## Purge time of a well-mixed reactor

Let a reactor of volume $V$ contain a reactant at partial pressure $p_0$ when its dose ends. A purge has to lower this partial pressure to a chosen residual value $p_r$, with $0<p_r<p_0$, before the second reactant is admitted. If gas is removed at a constant effective volumetric rate $S$ and the walls release no reactant, the time required is

$$t_r=\frac{V}{S}\,\ln\frac{p_0}{p_r}.$$

The derivation below starts from a molar balance, connects $S$ with the setting of a throttle valve, and identifies the premise on which each step rests.

### Premises and conventions

Time $t$ is counted from the end of the dose. The symbol $p(t)$ denotes the partial pressure of the reactant, $P$ the total pressure in the reactor, $T$ the absolute temperature and $R$ the molar gas constant. Volumetric rates are volumes of gas per unit time, measured at the temperature and pressure of the place where they are stated. The rate $S$ is stated at the reactor outlet, upstream of the throttle. The symbol $\ln$ is the natural logarithm.

The premises are:

1. **Ideal gas at fixed volume and temperature.** Each component obeys the ideal-gas law, and $V$ and $T$ do not change during the purge.
2. **Perfect mixing.** The composition is uniform throughout $V$, and the gas that leaves has the composition of the gas inside.
3. **One-way removal.** Reactant leaves with the bulk flow through the outlet, and none returns.
4. **No source and no other sink.** For $t>0$ the inlet supplies inert gas alone. The reactant does not desorb from the walls, adsorb on them or react.
5. **Constant removal rate.** $S$ is positive and independent of time and of $p$.

### The molar balance

By premise 1, the amount of reactant in the reactor, in moles, is

$$n(t)=\frac{p(t)\,V}{RT}.$$

During a short interval $\mathrm dt$ a gas volume $S\,\mathrm dt$ leaves through the outlet. By premise 2, each unit of this volume contains $p/(RT)$ moles of reactant, the same concentration as in the reactor. The amount carried out is therefore $pS\,\mathrm dt/(RT)$. Premises 3 and 4 exclude every other change of $n$, so that

$$\frac{\mathrm dn}{\mathrm dt}=-\frac{pS}{RT}.$$

Since $V$ and $T$ are constant, the left side equals $(V/RT)\,\mathrm dp/\mathrm dt$. Multiplication by $RT/V$ gives

$$\frac{\mathrm dp}{\mathrm dt}=-\frac{S}{V}\,p. \tag{1}$$

The total pressure does not appear in this equation. It can affect the purge through the value of $S$, which the next step determines.

### The removal rate behind a throttled pump

Let inert gas enter at the constant molar rate $\dot n$, and let the throttle hold the total pressure at the constant value $P$. The total amount of gas in the reactor is $PV/(RT)$, which is then constant as well. The total molar outflow must equal the total molar inflow $\dot n$. By the ideal-gas law, this outflow occupies the volume $\dot nRT/P$ per unit time at reactor conditions. Hence

$$S=\frac{\dot n RT}{P}. \tag{2}$$

This result does not require the reactant to be dilute: the balance counts all molecules, whatever their kind. With $\dot n$, $T$ and $P$ constant, $S$ is constant, and premise 5 is satisfied.

The same rate can be expressed through the pump and the valve. Let the pump remove a constant volume $S_p$ per unit time at its own inlet, where the total pressure is $P_p$. Take the gas there to have the same temperature $T$, and let no gas accumulate between throttle and pump. Define the throughput $Q=\dot nRT$ and the conductance of the throttle at its operating point,

$$C=\frac{Q}{P-P_p}.$$

The same throughput passes the reactor outlet, the throttle and the pump inlet:

$$Q=SP=C(P-P_p)=S_pP_p.$$

It follows that $P-P_p=Q/C$ and $P_p=Q/S_p$. Adding these two pressures gives

$$P=Q\left(\frac1C+\frac1{S_p}\right).$$

Division by $Q$, together with $P/Q=1/S$, yields

$$\frac1S=\frac1{S_p}+\frac1C,\qquad S=\frac{S_pC}{S_p+C}. \tag{3}$$

For finite positive $C$ the effective rate $S$ is smaller than $S_p$. The rate that belongs in the purge law is $S$, because equation (1) counts volume leaving the reactor. The volume entering the pump is larger, since the gas has expanded from $P$ to $P_p$ across the throttle.

### Solution for the partial pressure

Equation (1) is linear and of first order. Multiply it by $e^{St/V}$ and collect both terms on one side:

$$e^{St/V}\frac{\mathrm dp}{\mathrm dt}+\frac SV e^{St/V}p=0.$$

By the product rule, the left side is the derivative of a single expression:

$$\frac{\mathrm d}{\mathrm dt}\left(p\,e^{St/V}\right)=0.$$

The expression in parentheses therefore keeps its initial value $p_0$, and

$$p(t)=p_0\,e^{-St/V}=p_0\,e^{-t/\tau},\qquad \tau=\frac VS. \tag{4}$$

The time constant $\tau$ is the time in which a gas volume equal to $V$ leaves the reactor. After this time the fraction $e^{-1}$ of the reactant remains. One exchanged volume does not empty the reactor, because under perfect mixing the gas that leaves contains inert gas along with reactant.

An amount balance checks the solution. The reactant removed over unlimited time is

$$\int_0^\infty\frac{S\,p(t)}{RT}\,\mathrm dt
=\frac{Sp_0}{RT}\,\tau=\frac{p_0V}{RT},$$

which equals the amount present at the start.

### The purge time

Set $p(t_r)=p_r$ in equation (4) and divide by $p_0$:

$$e^{-St_r/V}=\frac{p_r}{p_0}.$$

Both sides are positive, so the logarithm may be taken:

$$-\frac{S t_r}{V}=\ln\frac{p_r}{p_0}=-\ln\frac{p_0}{p_r}.$$

Solving for the time gives the purge law:

$$\boxed{\,t_r=\frac VS\ln\frac{p_0}{p_r}\,} \tag{5}$$

Because $p(t)$ decreases strictly, the partial pressure is above $p_r$ before $t_r$ and below it afterwards. Thus $t_r$ is the shortest purge that meets the requirement.

Now lower the target by one further decade, from $p_r$ to $p_r/10$. The additional time is

$$\Delta t_{10}=\frac VS\left(\ln\frac{10p_0}{p_r}-\ln\frac{p_0}{p_r}\right)=\frac VS\ln 10. \tag{6}$$

The factor $\ln10$ is 2.303. Each decade costs the same time, regardless of the pressure at which it begins. A tenfold larger initial pressure costs this same additional time when $p_r$ is fixed. A change of $V$ or $S$, by contrast, multiplies the whole purge time.

### Inert gas consumed and the effect of the throttle

Inserting equation (2) into equation (5) gives

$$t_r=\frac{PV}{\dot nRT}\ln\frac{p_0}{p_r}. \tag{7}$$

At fixed $\dot n$, $T$, $p_0$ and $p_r$, the purge time is proportional to the total pressure that the throttle maintains. The amount of inert gas admitted during the purge is

$$n_{\text{inert}}=\dot n\,t_r=\frac{PV}{RT}\ln\frac{p_0}{p_r}. \tag{8}$$

The inflow rate has cancelled. If $P$ is held fixed, a larger inert flow shortens the purge but consumes the same amount of gas. A lower $P$ at fixed $\dot n$ reduces both the purge time and the gas consumption.

Equation (3) divides the purge time into two contributions:

$$t_r=\frac V{S_p}\ln\frac{p_0}{p_r}+\frac VC\ln\frac{p_0}{p_r}. \tag{9}$$

The first term is the purge time with no pressure drop between reactor and pump. The second is the additional time caused by the throttle.

### A removal rate that changes during the purge

If the throttle moves, premise 5 is replaced by a known positive function $S(t)$. The molar balance is unchanged, and division of equation (1) by $p$ gives

$$\frac{\mathrm d}{\mathrm dt}\ln p=-\frac{S(t)}V.$$

Integration from $0$ to $t_r$ leads to

$$\int_0^{t_r}S(t)\,\mathrm dt=V\ln\frac{p_0}{p_r}. \tag{10}$$

The purge is complete when the gas volume that has left the reactor, measured at the momentary reactor conditions, reaches $V\ln(p_0/p_r)$. For constant $S$ this returns equation (5).

A special case is a throttle opened at $t=0$ so far that no pressure drop remains between reactor and pump. Then $S(t)=S_p$ from the start, and the purge lasts $(V/S_p)\ln(p_0/p_r)$. This holds even while the total pressure is still settling to its new value, because equation (10) contains the volumetric outflow and not $P$.

### Choosing the residual pressure from an exposure

The residual pressure can be derived from a tolerated exposure, defined as the time integral of $p$. If equation (4) continues to hold after $t_r$, the exposure still to come is

$$E=\int_{t_r}^{\infty}p_0e^{-t/\tau}\,\mathrm dt=\tau p_0e^{-t_r/\tau}=\tau p_r. \tag{11}$$

A prescribed $E$, with $E<p_0\tau$, therefore requires $p_r=E/\tau$ and the purge time

$$t_E=\tau\ln\frac{p_0\tau}{E}.$$

Here $\tau$ occurs twice. Doubling it changes the required time to

$$2\tau\ln\frac{2p_0\tau}{E}=2t_E+2\tau\ln2.$$

At fixed tolerated exposure, a doubled time constant thus more than doubles the purge. The reactant now decays more slowly after the purge, so its partial pressure must be lower when the purge ends.

### What the absence of a wall source provides

To see the role of premise 4, let the walls release reactant at a constant molar rate $g>0$, while $S$ remains constant. The balance becomes

$$V\frac{\mathrm dp}{\mathrm dt}=gRT-Sp.$$

Its stationary value is $p_\infty=gRT/S$. The difference $p-p_\infty$ obeys equation (1), so

$$p(t)=p_\infty+(p_0-p_\infty)e^{-t/\tau}.$$

For $p_0>p_r>p_\infty$, solving $p(t)=p_r$ gives

$$t_g=\tau\ln\frac{p_0-p_\infty}{p_r-p_\infty}. \tag{12}$$

This time is longer than $t_r$. Indeed,

$$p_r(p_0-p_\infty)-p_0(p_r-p_\infty)=p_\infty(p_0-p_r)>0,$$

and division by the positive product $p_r(p_r-p_\infty)$ shows that the ratio in equation (12) exceeds $p_0/p_r$. As $p_r$ approaches $p_\infty$ from above, $t_g$ grows without bound. The equal cost of successive decades therefore depends on the absence of the wall source. Setting $g=0$ restores equation (5).

The approach of $p(t)$ to the stationary value $p_\infty$ is plotted relative to $p_0$ against $t/\tau$, without a wall source and for $p_\infty/p_0$ = 1 × 10⁻⁴ and 0.01, with a target $p_r/p_0$ of 0.001. Without the source the logarithmic plot is a straight line, so each decade takes the same time. The weaker source delays the crossing of the target slightly, whereas with the stronger one the partial pressure levels off above the target and the purge never meets it.

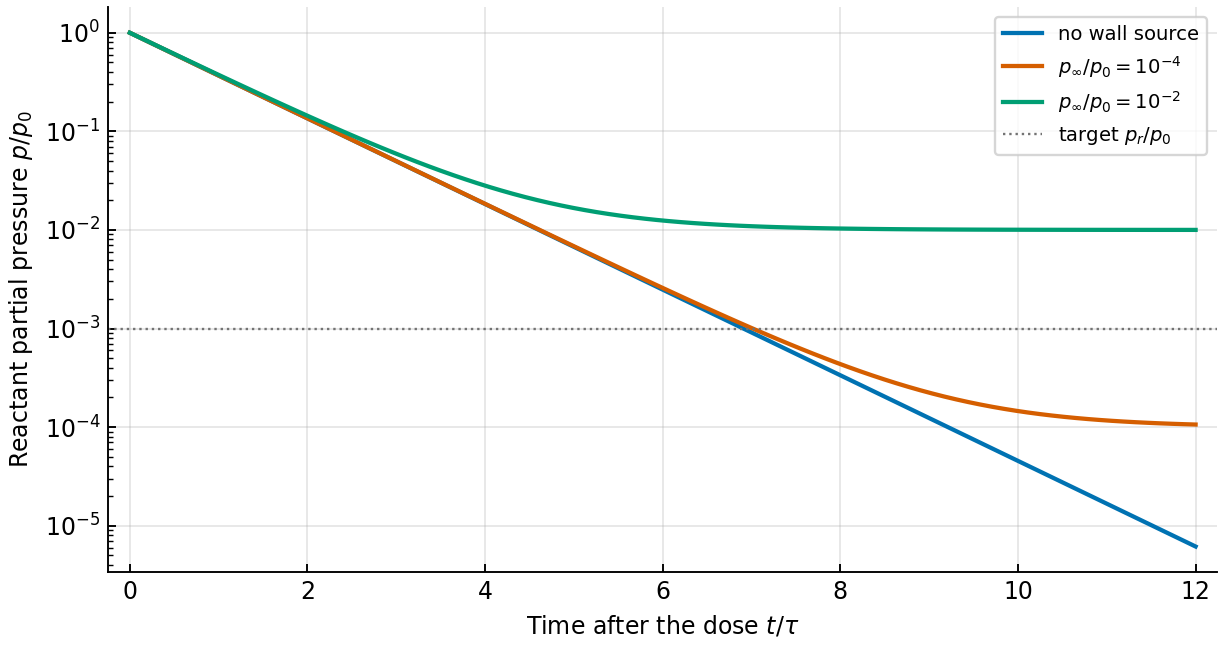

### Numerical illustration: purging diethylzinc through a throttled pump

Consider a model reactor after a diethylzinc dose, with all the premises above in force. The specified conditions are:

| Quantity | Value |
|---|---|
| Reactor volume $V$ | 2000 cm³ |
| Temperature $T$ | 420 K |
| Inert inflow $\dot n$ | 1.5 × 10⁻⁴ mol/s |
| Total pressure $P$ held by the throttle | 130 Pa |
| Initial diethylzinc partial pressure $p_0$ | 10 Pa |
| Residual diethylzinc partial pressure $p_r$ | 10⁻⁴ Pa |

The pump is assigned an assumed volumetric rate $S_p$ of 20000 cm³/s at its inlet.

Equation (2) gives the effective removal rate $S$ = 4030 cm³/s, which is below $S_p$. The time constant is $\tau=V/S$ = 0.496 s. The required reduction spans 5 decades, and by equation (6) each decade takes 1.14 s. The purge time from equation (5) is therefore

$t_r$ = 5.71 s.

Equation (8) gives an inert-gas consumption of 8.57 × 10⁻⁴ mol for this purge.

The pressure at the pump inlet is $P_p=SP/S_p$ = 26.2 Pa, and the throttle conductance from equation (3) is 5050 cm³/s. In equation (9), the pump term contributes 1.15 s and the throttle term 4.56 s. If the throttle were opened at the end of the dose so that no pressure drop remained, the pump term alone would be the purge time. In this model the throttle thus accounts for the larger part of the time needed to remove the diethylzinc.